An electron of a few electronvolts wanders through a liquid of compact molecules, modelled here as hard spheres 0.57 nm across. Other processes drain its energy; elastic collisions only turn it. A turn by angle $\theta$ changes its wavevector by $\mathbf q$, of length $q=2k\sin(\theta/2)$, where $k$ is the electron's wavenumber. At each energy the possible $\mathbf q$ form a circle through the origin, and a line from the circle's centre to any point on it gives the new direction of flight.

The colours show what the liquid does with each $\mathbf q$. The structure factor $S(q)$ is the scattered intensity per molecule, relative to identical molecules placed independently.

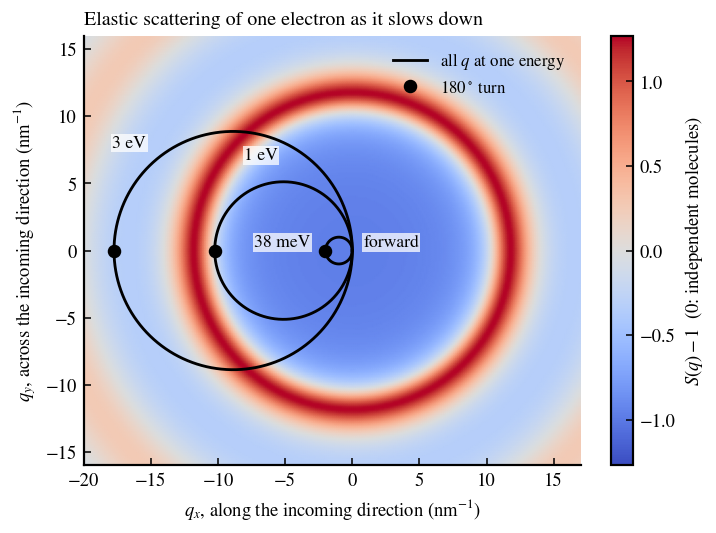

Start on the 3 eV circle. It cuts the red ring near its top and bottom, so the liquid's packing most favours turns close to a right angle. As the electron slows, the circle shrinks towards the origin, and the 180° dot is the last point to leave the ring. Read the radius of the ring's darkest line and halve it: that is the $k$ at which the dot sits on the crest. With $E=0.0381\,k^2$ ($E$ in eV, $k$ in nm⁻¹), this happens between 1.3 and 1.4 eV. Below that energy, no elastic turn can reach the crest.

By 38 meV, the mean thermal energy at room temperature, the whole circle lies in one shade. The wavelength, $2\pi/k\approx6$ nm, now spans about eleven molecules. A dense liquid resists compression, so its density hardly varies over such lengths, and the scattered waves nearly cancel. Averaged over all directions, $S$ is 0.033: the electron flies about 30 times farther between deflections than it would among independent molecules that scatter equally strongly.

This cancellation needs matching partners. If the molecules' scattering amplitudes differ at random by 20%, an uncancelled remainder of $0.2^2=0.04$ joins the 0.033, and the gain falls to $1.04/0.073\approx14$. The slow electron is then deflected more by the differences between molecules than by their arrangement.